Cusp condition and hydrogenic ground state in D dimensions

Premises and conventions

P1. Two particles of masses m₁, m₂ and charges q₁, q₂ move in a flat space of integer dimension D ≥ 2 and obey the nonrelativistic Schrödinger equation. Their relative position is the vector x = x₁ − x₂, their distance is r = |x|, and their reduced mass is μ = m₁m₂/(m₁ + m₂). A fixed nucleus is the limit m₂ → ∞, in which μ = m₁.

P2. Charges are measured in units of the elementary charge e and masses in units of a reference mass m*. For a medium of constant relative permittivity ε, the units of length and energy are

a* = 4πε₀εħ²/(m* e²),  E* = ħ²/(m* a*²) = e²/(4πε₀ε a*).  (1)

The effective rydberg is Ry* = E*/2. With ε = 1 and m* equal to the free-electron mass mₑ, these are Hartree atomic units.

P3. The potential energy is V(r) = q₁q₂/r + W(r), with the same form 1/r in every dimension. The additional term W is real, depends on r alone, and has a power series w₀ + w₁r + w₂r² + … that converges near r = 0.

P4. A wave function is admissible if it and its gradient are square-integrable near r = 0, so that the kinetic energy there is finite. For a bound state both are square-integrable over all space. The ground state is the function of this kind that minimises

⟨H⟩ = ∫[|∇φ|²/(2μ) + V|φ|²] / ∫|φ|².  (2)

Integrals written without limits or volume element run over the whole D-dimensional space of x.

The direction of x is denoted by Ω, the unit vector x/r by n, and a hyperspherical harmonic of degree l = 0, 1, 2, … by Yₗ(Ω). The unit sphere has the area S = 2π^(D/2)/Γ(D/2). A prime means d/dr.

Statement

A. Cusp condition. Under P1–P4, every nonzero admissible solution of the relative Schrödinger equation with angular dependence Yₗ behaves near r = 0 as

ψ = c₀ rˡ Yₗ(Ω) [1 + γₗ r + O(r²)],  γₗ = 2μq₁q₂/(2l + D − 1),  (3)

with c₀ ≠ 0. The slope γₗ is independent of the energy and of W. For a solution of any angular dependence, the average ψ_av(r) over directions obeys

ψ_av′(0) = [2μq₁q₂/(D − 1)] ψ_av(0).  (4)

With the electron mass as the unit of mass, the s-wave (l = 0) slope is 1/(D − 1) for two electrons and −2Z/(D − 1) for an electron at a fixed nucleus of charge Z.

B. Hydrogenic ground state. Let W = 0 and q₁q₂ = −Z with Z > 0. The ground state is nondegenerate and is given by

ψ₀ = N exp(−κr),  κ = 2μZ/(D − 1),  (5)

E₀ = −κ²/(2μ) = −2μZ²/(D − 1)²,  (6)

with the normalisation N² = (2κ)ᴰ/[S Γ(D)]. For μ = 1 the wave function is proportional to exp[−2Zr/(D − 1)] and the energy is −2Z²/(D − 1)².

Proof

Step 1. Separation of the centre of mass

Put M = m₁ + m₂ and X = (m₁x₁ + m₂x₂)/M. Let ∇_X be the gradient with respect to X and ∇ the gradient with respect to x. The chain rule gives

∇₁ = (m₁/M)∇_X + ∇,  ∇₂ = (m₂/M)∇_X − ∇.

In the kinetic energy the mixed terms are ∇_X·∇/M and −∇_X·∇/M, which cancel, so that

∇₁²/(2m₁) + ∇₂²/(2m₂) = ∇_X²/(2M) + ∇²/(2μ).

By P3 the potential does not contain X. The centre of mass therefore moves freely, and the relative motion, of energy E, obeys

Hψ = −∇²ψ/(2μ) + [q₁q₂/r + W(r)]ψ = Eψ  (7)

for r > 0.

Step 2. The radial equation

The hyperspherical harmonics form a complete orthogonal set on the unit sphere. Since H commutes with rotations, each term in the expansion of a solution in these harmonics solves (7) with the same E. The integrals of |ψ|² and |∇ψ|² over a ball about the origin are sums of nonnegative contributions, one from each term, so each term of an admissible solution is admissible. It suffices to treat one term,

ψ = Pₗ(x) f(r),  Pₗ = rˡ Yₗ(Ω).

By the definition of the harmonics, Pₗ is a homogeneous polynomial of degree l with ∇²Pₗ = 0. Euler's theorem on homogeneous functions gives x·∇Pₗ = l Pₗ.

From ∇r = n and ∇·x = D it follows that

∇·n = D/r − (x·n)/r² = (D − 1)/r.  (8)

Hence ∇f = f′n and ∇²f = f″ + (D − 1)f′/r. The product rule then yields

∇²(Pₗf) = f∇²Pₗ + 2∇Pₗ·∇f + Pₗ∇²f = Pₗ[f″ + 2l f′/r + (D − 1)f′/r].

The angular momentum and the dimension thus enter through the single number

ν = 2l + D − 1,

and ν ≥ 1 by P1. Insert ψ = Pₗf into (7), divide by Pₗ and multiply by −2μr:

r f″ + ν f′ = 2μ[q₁q₂ + r(W − E)] f.  (9)

Step 3. The regular solution

By P3, r = 0 is a regular singular point of (9). For a leading behaviour f ∝ rˢ, the lowest power, r^(s−1), occurs on the left side with the coefficient s(s − 1 + ν). The indicial roots are therefore s = 0 and s = 1 − ν. Since ν ≥ 1, the root 0 is the larger one or a double root. Frobenius' theorem then guarantees a solution

f₁ = c₀ + c₁r + c₂r² + …,  c₀ ≠ 0,

that converges near the origin. Equating the coefficients of rᵏ in (9) gives

(k + 1)(k + ν)cₖ₊₁ = 2μ[q₁q₂cₖ − Ecₖ₋₁ + Σⱼ wⱼcₖ₋₁₋ⱼ],  (10)

where j runs from 0 to k − 1, the sum is empty for k = 0, and c₋₁ = 0. The cases k = 0 and k = 1 read

c₁/c₀ = 2μq₁q₂/ν,  (11)

c₂/c₀ = μ[2μ(q₁q₂)²/ν + w₀ − E]/(ν + 1).  (12)

Equation (11) is the slope γₗ of (3). It expresses the cancellation of the two terms of Hψ/Pₗ that diverge as 1/r: the kinetic term −νc₁/(2μr) and the Coulomb term q₁q₂c₀/r. The energy and the potential W first appear in c₂.

The division by ν is the reason for requiring D > 1. For D = 1 and l = 0, the case k = 0 of (10) would read 0 = 2μq₁q₂c₀, which contradicts c₀ ≠ 0 for charged particles.

Step 4. Exclusion of the second solution

By Abel's identity the Wronskian of two solutions of (9) is proportional to r^(−ν). A second, independent solution is therefore

f₂ = f₁ ∫ dr/(r^ν f₁²),

with an indefinite integral over r. Take c₀ = 1. As r → 0, the leading term of f₂ is r^(1−ν)/(1 − ν) for ν > 1 and ln r for ν = 1. The latter case is the s-wave in two dimensions.

The radial factor of the wave function is rˡf₂, and its derivative has the leading term B r^(l−ν). For ν = 1 the constant is B = 1. For ν > 1 it is

B = 1 + l/(1 − ν) = (l + D − 2)/(2l + D − 2),

which is nonzero because ν > 1 requires l ≥ 1 or D ≥ 3.

Now |∇ψ|² ≥ |∂ψ/∂r|², and the volume element is r^(D−1) dr dΩ. The radial derivative contributes to the kinetic energy an integrand with the leading term

B² r^(2l−2ν) r^(D−1) = B² r^(−ν).

Its integral diverges at r = 0 for every ν ≥ 1. Adding a multiple of f₁ leaves this leading term unchanged, so every solution that contains f₂ violates P4. The admissible solutions are the multiples of Pₗf₁, which proves (3).

Step 5. The spherical average and the special cases

Each harmonic with l ≥ 1 is orthogonal to the constant Y₀ and averages to zero over the sphere. Thus ψ_av is the l = 0 term of ψ, and (11) with ν = D − 1 gives (4). If that term is absent, both sides of (4) vanish.

On a straight line through the origin with coordinate t, the distance is r = |t|, and an s-wave is proportional to 1 + γ₀|t| + O(t²). The derivative of this function jumps by 2γ₀ at t = 0. This kink is the cusp.

For two electrons of unit mass, μ = 1/2 and q₁q₂ = 1, so γₗ = 1/(2l + D − 1). Exchanging them leaves X unchanged, sends x to −x and multiplies Pₗ by (−1)ˡ. Antisymmetry of the total state then assigns even l to the spin singlet and odd l to the triplet. The lowest waves have the slopes 1/(D − 1) for the singlet and 1/(D + 1) for the triplet. These are 1/2 and 1/4 in three dimensions, and 1 and 1/3 in two.

For an electron at a fixed nucleus, μ = 1 and q₁q₂ = −Z, so γ₀ = −2Z/(D − 1). This is −Z in three dimensions and −2Z in two. Statement A is proved.

Step 6. The exponential eigenfunction

Now set W = 0 and q₁q₂ = −Z. For φ = exp(−λr) with λ > 0, Step 2 gives ∇²φ = [λ² − (D − 1)λ/r]φ, and so

Hφ/φ = −λ²/(2μ) + [(D − 1)λ/(2μ) − Z]/r.  (13)

The right side is independent of r if the square bracket vanishes, that is, for λ = 2μZ/(D − 1) = κ. This is the cusp condition itself, because the exponential has the slope −λ at the origin. The remaining constant is the energy E₀ of (6). The function exp(−κr) and its gradient, of magnitude κ exp(−κr), are square-integrable, so it is a bound state in the sense of P4.

Step 7. No state lies lower

Let φ first be any smooth function, real or complex, that vanishes outside a bounded region. Define the nonnegative quantity J and expand the square:

J = ∫|∇φ + κnφ|² = ∫|∇φ|² + κ²∫|φ|² + κ∫n·∇|φ|².

Integrate the last term by parts over the region outside a sphere of radius δ about the origin. The surface term is bounded in magnitude by Sδ^(D−1) times the maximum of |φ|², and it tends to zero with δ because D > 1. With (8), the result is

J = ∫|∇φ|² + κ²∫|φ|² − κ(D − 1)∫|φ|²/r.  (14)

Since J ≥ 0, equation (14) bounds ∫|φ|²/r by a fixed combination of ∫|∇φ|² and ∫|φ|². Every function that is square-integrable together with its gradient is a limit, in the norm defined by these two integrals, of smooth functions of the kind just used. The bound, applied to differences of such functions, shows that the Coulomb integral converges as well. Equation (14) therefore holds for every φ admitted in (2).

Insert κ(D − 1) = 2μZ and κ² = −2μE₀, divide by 2μ∫|φ|², and compare with (2):

⟨H⟩ − E₀ = J/(2μ∫|φ|²) ≥ 0.  (15)

Thus E₀ is the minimum of the energy. Equality requires J = 0, that is,

∇φ + κnφ = exp(−κr) ∇[exp(κr)φ] = 0.

Then exp(κr)φ is constant, so the ground state is (5) up to a constant factor and is nondegenerate.

Step 8. Normalisation and mean values

For p > −D, Euler's gamma integral gives

∫rᵖ exp(−2κr) = S Γ(D + p)/(2κ)^(D+p).

The case p = 0 yields N² = (2κ)ᴰ/[S Γ(D)] and completes the proof of statement B. The cases p = 1 and p = −1, divided by the case p = 0, yield

⟨r⟩ = D/(2κ),  ⟨1/r⟩ = 2κ/(D − 1).  (16)

The mean potential energy is −Z⟨1/r⟩ = −4μZ²/(D − 1)² = 2E₀. Since |∇ψ₀| = κψ₀, the mean kinetic energy is κ²/(2μ) = −E₀, and the two add up to E₀.

Illustration: the ideal two-dimensional exciton

Consider a model semiconductor in which an electron and a hole with constant isotropic effective masses move in a plane of zero thickness. They attract each other with the potential energy −e²/(4πε₀εr). The assumed parameters are an electron mass of 0.1 mₑ, a hole mass of 0.4 mₑ and ε = 10; the numbers below belong to this model.

Choose the reduced mass as the reference mass, m* = 0.0800 mₑ. Equation (1) gives a* = 6.61 nm and Ry* = 10.9 meV. In these units μ = 1, Z = 1 and D = 2, so that κ = 2, E₀ = −2 and N² = 8/π. With the units restored,

ψ₀ = √(8/π) (1/a*) exp(−2r/a*),  E₀ = −2E* = −4 Ry*.

The binding energy is four effective rydbergs, or 43.5 meV. This is four times the value that (6) gives for the same masses and permittivity at D = 3. The cusp slope is γ₀ = −2/a* = −0.302 nm⁻¹, and the mean electron–hole distance is a*/2 = 3.31 nm. The probability density at contact is 8/(πa*²) = 0.0582 nm⁻².

With κ = 2/a*, the local kinetic energy is −ħ²∇²ψ₀/(2m* ψ₀) = ħ²(κ/r − κ²)/(2m*). At three distances it combines with the Coulomb energy as follows.

r (nm) | local kinetic energy (meV) | Coulomb energy (meV) | sum (meV)
0.5 | 244.5 | -288.0 | -43.5
2 | 28.5 | -72.0 | -43.5
10 | -29.1 | -14.4 | -43.5

The cusp slope makes the 1/r part of the kinetic energy cancel the attraction at each distance, and the remainder is the ground-state energy −4 Ry* = −43.5 meV.

The plot below follows these energies as functions of r for φ = exp(−λr), with D = 2 and a* = 6.61 nm. At the cusp value λ = κ = 2/a*, the local kinetic and Coulomb energies diverge in opposite directions as r → 0, while their sum stays at −43.5 meV. For comparison, λ = 1/a*, the value that would be correct in three dimensions, cancels only half of the attraction in (13), and the sum then falls without bound towards the origin.

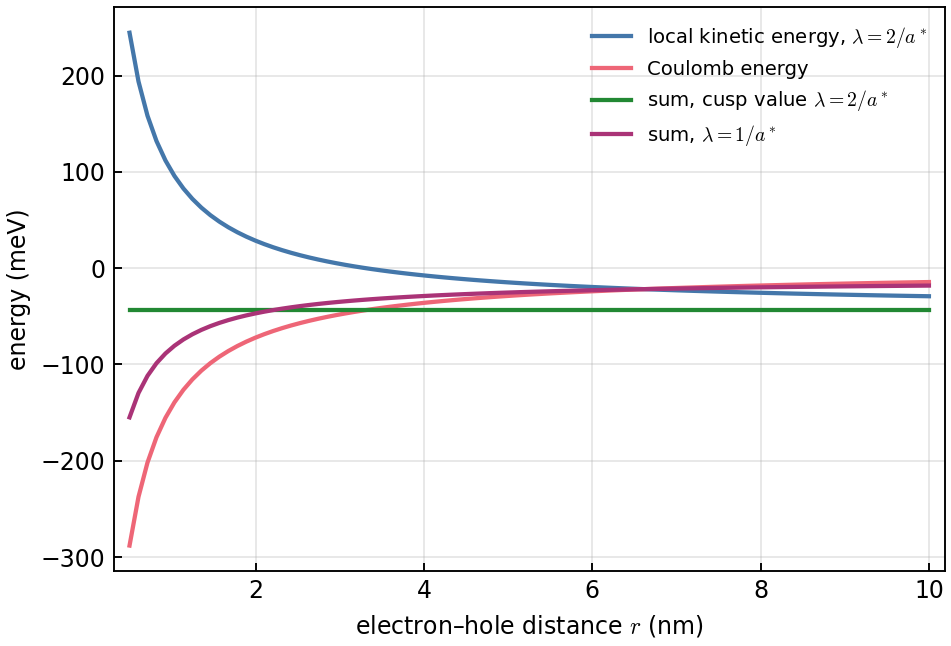

